# Reading a capacitance from the spread of the charge

A capacitor's differential capacitance is the slope of its mean charge against voltage. Many people expect to get the same number from the charge fluctuations at a single voltage, as variance divided by $k_BT$, in any equilibrium simulation that gives the right mean. The figure lets us test this by eye.

It shows an exactly solvable model: two electrodes with charges $Q$ and $-Q$, held at voltage $V$, around a fluid that has only two states. $C_0$ is the capacitance without the fluid. The charge can be handled in two ways. It can be sampled thermally (grey contours), or set to its energy minimum $Q^*$ for each fluid state (dashed lines). Both methods give the green mean.

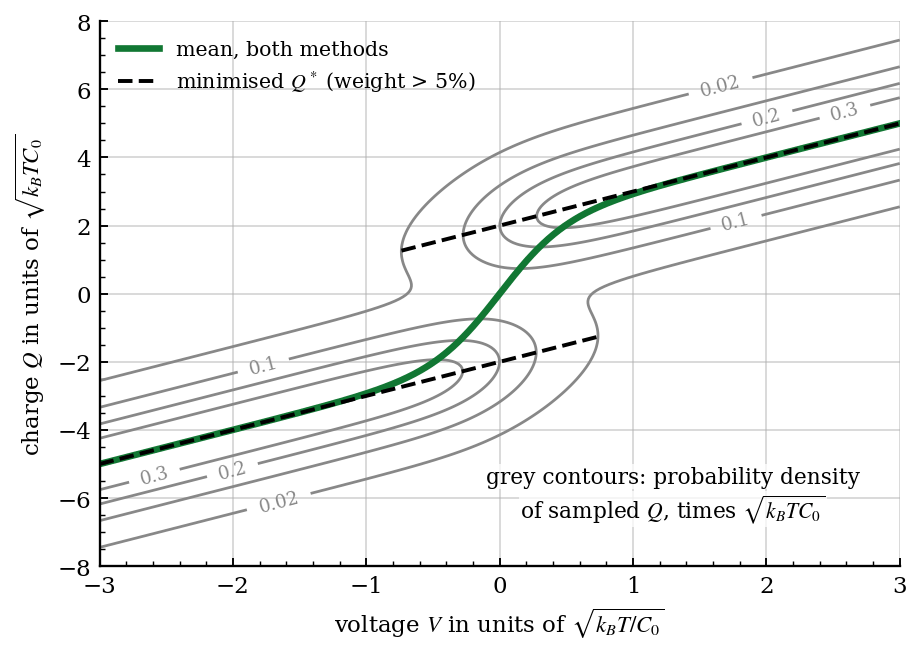

## The readings

Charges are read to about 0.1, in the units of the axes.

| $V$ | Green mean | Upper dashed line | Lower dashed line | Green slope, read between |
|---:|---:|---:|---:|:---|
| 0 | 0.0 | 2.0 | −2.0 | 5.0 (−0.2 and 0.2) |
| 0.4 | 1.7 | 2.4 | −1.6 | 3.3 (0.2 and 0.6) |
| 2.5 | 4.5 | 4.5 | not drawn | 1.0 (2 and 3) |

The slopes are in units of $C_0$. In the first two rows they are uncertain by a few tenths, because the voltage interval is short.

## The variance hidden in the table

No column gives the variance of the minimised charge, but the table contains it. At a given voltage $Q^*$ takes only two values, and the mean divides the gap between them according to their weights. For any two-valued quantity, the variance is the product of the distances from the mean to the two values.

- At $V=0$: $2.0\times2.0=4.0$
- At $V=0.4$: $(2.4-1.7)\times(1.7+1.6)=0.7\times3.3\approx2.3$
- At $V=2.5$: practically zero. The lower state is less likely than the upper one by a factor $e^{-10}$, so one value is left.

These variances are in units of $k_BTC_0$. Divided by $k_BT$, they can be compared directly with the slopes, and they fall short in every row. The shortfall is the same each time, within the reading error: one unit, which is $C_0$.

The last row is the clearest. The minimised charge hardly fluctuates there, yet the green line still climbs. The expected formula would give a capacitance of almost zero, whereas at $V=0$ it would still catch about four fifths of the slope. Its relative error is therefore largest where the charge is quietest.

## Where the missing unit went

Follow one dashed line by itself. The fluid state is fixed along it, but the line is not level: the best charge moves with the voltage. This is a response without any fluctuation. Jumps between the two lines add the rest of the green slope, and only the jumps enter the variance of $Q^*$. For the minimised charge, then,

$$\frac{d\langle Q\rangle}{dV}=C_0+\frac{\mathrm{Var}(Q^*)}{k_BT}.$$

The sampled charge has a further motion, which the contours show. Go to the right edge of the figure, where one fluid state dominates and the distribution is a Gaussian around the green line. Measure the vertical distance from the green line to the outermost contour, 0.02, and call it $a$. The distance to the next contour inward, 0.1, is $b$. Since the density changes by a factor of five between them, the variance is

$$\sigma^2=\frac{a^2-b^2}{2\ln5}.$$

Put in your two readings and compare the result with the shortfall in the table. Thermal motion about the optimum supplies just the piece that minimisation removes. For sampled charges, variance over $k_BT$ is therefore the whole capacitance, and adding $C_0$ would count it twice.

So a correct mean does not guarantee a correct fluctuation formula: one must also know how the charge was obtained. The added term is the constant $C_0$ here because the electrodes are rigid and the fluid has no induced dipoles. If induced dipoles were minimised along with the charge, the term to add would be the average slope of $Q^*$ at fixed nuclei, which is no longer the empty capacitance.